# Satellite intensities of helical, conical and spin-density-wave order

**Conventions.** Unpolarised neutrons are scattered elastically, in the first Born approximation, by a rigid Bravais lattice of $N$ identical magnetic ions at positions $\mathbf R_l$ with moments $\mathbf m_l$. The scattering vector is $\mathbf Q=\mathbf k_i-\mathbf k_f$, with unit vector $\hat{\mathbf q}=\mathbf Q/Q$, and $\boldsymbol\tau$ denotes a reciprocal-lattice vector, with $\exp(i\boldsymbol\tau\cdot\mathbf R_l)=1$. The amplitude per ion and its part perpendicular to $\mathbf Q$ are

$$\mathbf M(\mathbf Q)=\frac1N\sum_l\mathbf m_l\,e^{i\mathbf Q\cdot\mathbf R_l},\qquad \mathbf M_\perp=\mathbf M-\hat{\mathbf q}(\hat{\mathbf q}\cdot\mathbf M).$$

The magnetic intensity is proportional to $f^2(Q)\,|\mathbf M_\perp|^2$, where $f$ is the magnetic form factor. "Intensity" below means $|\mathbf M_\perp|^2$: the form factor and the instrumental factors have been divided out.

## Problem 1: Where the peaks lie

The moments are $\mathbf m_l=\sum_{\mathbf k}\mathbf m_{\mathbf k}\,e^{-i\mathbf k\cdot\mathbf R_l}$, with a finite set of wave vectors, no two of which differ by a reciprocal-lattice vector. Find the peak positions and intensities for $N\to\infty$.

**Solution.** Inserting the expansion gives

$$\mathbf M(\mathbf Q)=\sum_{\mathbf k}\mathbf m_{\mathbf k}\;\frac1N\sum_l e^{i(\mathbf Q-\mathbf k)\cdot\mathbf R_l}.$$

The lattice average tends to 1 if $\mathbf Q-\mathbf k=\boldsymbol\tau$ and to 0 otherwise. Hence there is a peak at $\mathbf Q=\boldsymbol\tau+\mathbf k$ with amplitude $\mathbf M=\mathbf m_{\mathbf k}$. Since $\hat{\mathbf q}$ is a real unit vector,

$$|\mathbf M_\perp|^2=|\mathbf m_{\mathbf k}|^2-|\hat{\mathbf q}\cdot\mathbf m_{\mathbf k}|^2. \tag{1}$$

Real moments require $\mathbf m_{-\mathbf k}=\mathbf m_{\mathbf k}^*$. Each $\mathbf k$ therefore brings a partner peak at $\boldsymbol\tau-\mathbf k$, to which (1) applies with the same $|\mathbf m_{\mathbf k}|^2$ and with the direction $\hat{\mathbf q}$ of that peak.

## Problem 2: Sine wave and helix

Let $2\mathbf k$ not be a reciprocal-lattice vector. Find the satellite intensities of

(a) a sine wave $\mathbf m_l=m\,\hat{\mathbf p}\cos(\mathbf k\cdot\mathbf R_l+\varphi)$, whose polarisation $\hat{\mathbf p}$ makes the angle $\alpha$ with $\mathbf Q$;

(b) a circular helix $\mathbf m_l=m[\hat{\mathbf u}\cos(\mathbf k\cdot\mathbf R_l)+\hat{\mathbf v}\sin(\mathbf k\cdot\mathbf R_l)]$, where $\hat{\mathbf u},\hat{\mathbf v}$ are orthonormal and the axis $\hat{\mathbf n}=\hat{\mathbf u}\times\hat{\mathbf v}$ makes the angle $\theta$ with $\mathbf Q$.

**Solution.** (a) The coefficient of $e^{-i\mathbf k\cdot\mathbf R_l}$ is $\mathbf m_{\mathbf k}=\tfrac m2 e^{-i\varphi}\hat{\mathbf p}$. Equation (1) gives

$$|\mathbf M_\perp|^2=\frac{m^2}{4}(1-\cos^2\alpha)=\frac{m^2}{4}\sin^2\alpha. \tag{2}$$

(b) With $\cos x=\tfrac12(e^{-ix}+e^{ix})$ and $\sin x=\tfrac i2(e^{-ix}-e^{ix})$,

$$\mathbf m_{\mathbf k}=\frac m2(\hat{\mathbf u}+i\hat{\mathbf v}),\qquad |\mathbf m_{\mathbf k}|^2=\frac{m^2}{2}.$$

The projection on $\mathbf Q$ obeys

$$|\hat{\mathbf q}\cdot\mathbf m_{\mathbf k}|^2=\frac{m^2}{4}\left[(\hat{\mathbf q}\cdot\hat{\mathbf u})^2+(\hat{\mathbf q}\cdot\hat{\mathbf v})^2\right]=\frac{m^2}{4}\sin^2\theta,$$

because $\hat{\mathbf u},\hat{\mathbf v},\hat{\mathbf n}$ form an orthonormal basis. Therefore

$$|\mathbf M_\perp|^2=\frac{m^2}{4}(2-\sin^2\theta)=\frac{m^2}{4}(1+\cos^2\theta). \tag{3}$$

Reversing the sense of rotation, $\hat{\mathbf v}\to-\hat{\mathbf v}$, leaves (3) unchanged. Domains of opposite handedness thus have equal satellite intensities.

The derivation leaves the angle between $\hat{\mathbf n}$ and $\mathbf k$ free. At $\mathbf Q=\mathbf k$, a proper screw ($\hat{\mathbf n}\parallel\mathbf k$) has intensity $m^2/2$, a circular cycloid ($\hat{\mathbf n}\perp\mathbf k$) has $m^2/4$, and a longitudinal sine wave ($\hat{\mathbf p}\parallel\mathbf k$) has zero.

## Problem 3: The cone

Moments of length $m$ lie on a cone of half-angle $\beta$ about $\hat{\mathbf n}$:

$$\mathbf m_l=m\sin\beta\,[\hat{\mathbf u}\cos(\mathbf k\cdot\mathbf R_l)+\hat{\mathbf v}\sin(\mathbf k\cdot\mathbf R_l)]+m\cos\beta\,\hat{\mathbf n}.$$

Neither $\mathbf k$ nor $2\mathbf k$ is a reciprocal-lattice vector. Find all magnetic intensities, and obtain $\beta$ from the ratio of a satellite to a magnetic peak at $\boldsymbol\tau$.

**Solution.** The wave vectors are $\pm\mathbf k$ and $0$. The rotating part is a helix of amplitude $m\sin\beta$, so (3) gives

$$|\mathbf M_\perp|^2_{\boldsymbol\tau\pm\mathbf k}=\frac{m^2\sin^2\beta}{4}(1+\cos^2\theta). \tag{4}$$

The constant part has $\mathbf m_0=m\cos\beta\,\hat{\mathbf n}$. From (1),

$$|\mathbf M_\perp|^2_{\boldsymbol\tau}=m^2\cos^2\beta\,\sin^2\theta. \tag{5}$$

The constant amplitude carries no factor $\tfrac12$, since it is not shared between two wave vectors. Let $\theta_1$ and $\theta_0$ be the angles at the satellite and at the peak at $\boldsymbol\tau$, with $\sin\theta_0\neq0$ and $\cos\beta\neq0$, and let $\mathcal R$ be the ratio of (4) to (5). Then

$$\tan^2\beta=\frac{4\mathcal R\sin^2\theta_0}{1+\cos^2\theta_1}.$$

## Problem 4: Squaring of the sine wave

A sine wave squares up completely, so that every ion has the moment length $m$:

$$\mathbf m_l=m\,\hat{\mathbf p}\,\operatorname{sgn}[\cos(\mathbf k\cdot\mathbf R_l)].$$

The wave vector has an irrational component in units of the reciprocal-lattice basis vectors. Find the harmonics.

**Solution.** The phases $x=\mathbf k\cdot\mathbf R_l$ are equidistributed modulo $2\pi$ by Weyl's theorem, and the vectors $n\mathbf k$ with different integers $n$ are distinct modulo $\boldsymbol\tau$. At $\mathbf Q=\boldsymbol\tau+n\mathbf k$ the lattice average becomes a phase average:

$$\mathbf M=m\hat{\mathbf p}\,c_n,\qquad c_n=\frac1{\pi}\left[\int_0^{\pi/2}\cos nx\,dx-\int_{\pi/2}^{\pi}\cos nx\,dx\right]=\frac{2\sin(n\pi/2)}{\pi n}\quad(n\ne0).$$

The sine part of $e^{inx}$ has dropped out because the square wave is even in $x$. For $n=0$ the two integrals cancel, and for even $n\neq0$ the sine vanishes. For odd $n$,

$$|\mathbf M_\perp|^2_{\boldsymbol\tau+n\mathbf k}=\frac{4m^2}{\pi^2n^2}\sin^2\alpha_n, \tag{6}$$

where $\alpha_n$ is the angle between $\hat{\mathbf p}$ and the scattering vector of that harmonic. The factor $1/n^2$ belongs to the squared Fourier amplitude, and the intensities follow it when $\alpha_n$ is the same for the harmonics compared.

The sum of the squared amplitudes over positive and negative odd $n$ is

$$2\sum_{n=1,3,5,\dots}\frac{4m^2}{\pi^2n^2}=\frac{8m^2}{\pi^2}\cdot\frac{\pi^2}{8}=m^2,$$

which is the mean square moment. The pair $n=\pm1$ holds the fraction $8/\pi^2=$ 0.811 of it.

## Problem 5: Sinusoidal and cycloidal phases of a TbMnO₃ model

The sinusoidal and cycloidal phases of TbMnO₃ are represented by a model orthorhombic crystal with one magnetic ion per primitive cell. All its parameters are assumed, and the results are the model's, not measured properties of the compound. The cell edges are $a=$ 5 Å, $b=$ 6 Å and $c=$ 7 Å. Both phases have $\mathbf k=(0,\delta,0)$ in reciprocal-lattice units, with $\delta=\sqrt2/5=$ 0.283.

- Sinusoidal phase: $\mathbf m_l=m_s\hat{\mathbf b}\cos(\mathbf k\cdot\mathbf R_l)$ with $m_s=$ 3 $\mu_B$.
- Cycloidal phase: $\mathbf m_l=m_b\hat{\mathbf b}\cos(\mathbf k\cdot\mathbf R_l)+m_c\hat{\mathbf c}\sin(\mathbf k\cdot\mathbf R_l)$ with $m_b=$ 4 $\mu_B$ and $m_c=$ 3 $\mu_B$.

(a) Find the intensities of the satellites $(0,\delta,0)$, $(0,\delta,1)$ and $(1,\delta,0)$ in both phases.

(b) Suppose that the sinusoidal phase squares up completely. Find the ratio of the third harmonic $(0,3\delta,1)$ to the first harmonic $(0,\delta,1)$.

**Solution.** (a) Let $q_b,q_c$ be the components of $\hat{\mathbf q}$ along $b$ and $c$. In the sinusoidal phase $\cos\alpha=q_b$, and (2) gives $\tfrac14m_s^2(1-q_b^2)$. In the cycloidal phase

$$\mathbf m_{\mathbf k}=\tfrac12(m_b\hat{\mathbf b}+im_c\hat{\mathbf c}),$$

and (1) gives

$$|\mathbf M_\perp|^2=\tfrac14\left[m_b^2(1-q_b^2)+m_c^2(1-q_c^2)\right]. \tag{7}$$

For $m_b=m_c=m$ this returns (3), because $q_b^2+q_c^2=\sin^2\theta$ with $\hat{\mathbf n}=\hat{\mathbf a}$.

The scattering vector of the reflection $(h,\kappa,\ell)$ is $2\pi(h/a,\kappa/b,\ell/c)$, so

$$q_b^2=\frac{(\kappa/b)^2}{(h/a)^2+(\kappa/b)^2+(\ell/c)^2}.$$

The intensities are, in units of $\mu_B^2$:

| Satellite | $q_b^2$ | $q_c^2$ | Sinusoidal | Cycloidal |
|---|---|---|---|---|
| $(0,\delta,0)$ | 1 | 0 | 0 | 2.25 |
| $(0,\delta,1)$ | 0.0982 | 0.902 | 2.03 | 3.83 |
| $(1,\delta,0)$ | 0.0526 | 0 | 2.13 | 6.04 |

The satellite $(0,\delta,0)$ is extinct in the sinusoidal phase, whose moments are parallel to $\mathbf Q$. In the cycloidal phase its intensity is $m_c^2/4$, which isolates the new moment component.

(b) Since $\delta$ is irrational, (6) applies:

$$\frac{|\mathbf M_\perp|^2_{3}}{|\mathbf M_\perp|^2_{1}}=\frac19\,\frac{\sin^2\alpha_3}{\sin^2\alpha_1},\qquad \sin^2\alpha_n=\frac{(1/c)^2}{(n\delta/b)^2+(1/c)^2}.$$

The ratio is 0.0622. It lies below $1/9$ because the scattering vector of the third harmonic is turned further towards the moments.

## Problem 6: Ellipticity, and cycloid against tilted wave

(a) Keep the cell and $\mathbf k$ of Problem 5, but let the cycloid amplitudes be unknown. A made-up reading gives the ratio $\rho=$ 0.5 of the intensity at $(0,\delta,0)$ to that at $(0,\delta,1)$. Find $m_c/m_b$.

(b) A single-domain tilted sine wave, $\mathbf m_l=(m_b\hat{\mathbf b}+m_c\hat{\mathbf c})\cos(\mathbf k\cdot\mathbf R_l)$, also has intensity $m_c^2/4$ at $(0,\delta,0)$. Show how $(0,\delta,1)$ and $(0,\delta,-1)$ distinguish it from the cycloid.

**Solution.** (a) At $(0,\delta,1)$ the vector $\hat{\mathbf q}$ lies in the $bc$ plane, so $1-q_b^2=q_c^2$ and $1-q_c^2=q_b^2$. With $X=m_c/m_b$, equation (7) yields

$$\rho=\frac{X^2}{q_c^2+X^2q_b^2}\quad\Longrightarrow\quad X=\sqrt{\frac{\rho\,q_c^2}{1-\rho\,q_b^2}},$$

provided that $\rho q_b^2<1$. The reading gives $m_c/m_b=$ 0.689.

(b) The unit vector in the $bc$ plane perpendicular to $\hat{\mathbf q}$ is $-q_c\hat{\mathbf b}+q_b\hat{\mathbf c}$. The tilted wave has $\mathbf m_{\mathbf k}=\tfrac12(m_b\hat{\mathbf b}+m_c\hat{\mathbf c})$, so

$$|\mathbf M_\perp|^2=\tfrac14(-q_cm_b+q_bm_c)^2=\tfrac14\left(q_c^2m_b^2+q_b^2m_c^2-2q_bq_cm_bm_c\right).$$

Going from $(0,\delta,1)$ to $(0,\delta,-1)$ reverses $q_c$ and thus the cross term. For the cycloid the factor $i$ between the components removes this term:

$$\tfrac14|-q_cm_b+iq_bm_c|^2=\tfrac14(q_c^2m_b^2+q_b^2m_c^2).$$

With the amplitudes $m_b$ and $m_c$ of Problem 5, the tilted wave gives 2.04 $\mu_B^2$ at $(0,\delta,1)$ and 5.61 $\mu_B^2$ at $(0,\delta,-1)$, whereas the cycloid gives 3.83 $\mu_B^2$ at both. The mean of the two tilted-wave values equals the cycloid value. Equally populated domains with $m_c$ and $-m_c$ therefore cancel the difference.

The plot below shows both intensities against the angle $\chi$ from $\hat{\mathbf b}$ to $\mathbf Q$ in the $bc$ plane, with $q_b=\cos\chi$, $q_c=\sin\chi$, and $m_b=$ 4 $\mu_B$ and $m_c=$ 3 $\mu_B$ held fixed. The cycloid curve is symmetric in $\chi$, whereas the tilted-wave curve is not and falls to zero where $\mathbf Q$ is parallel to the moments. The two curves meet when $\mathbf Q$ lies along $b$ or $c$, so only satellites between these directions, such as the two marked, tell the structures apart.

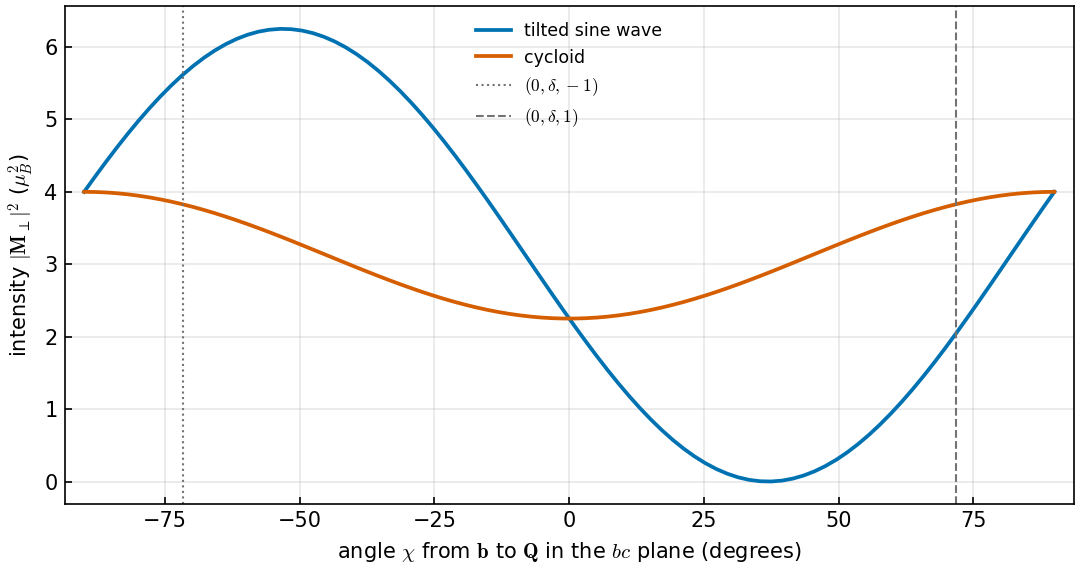

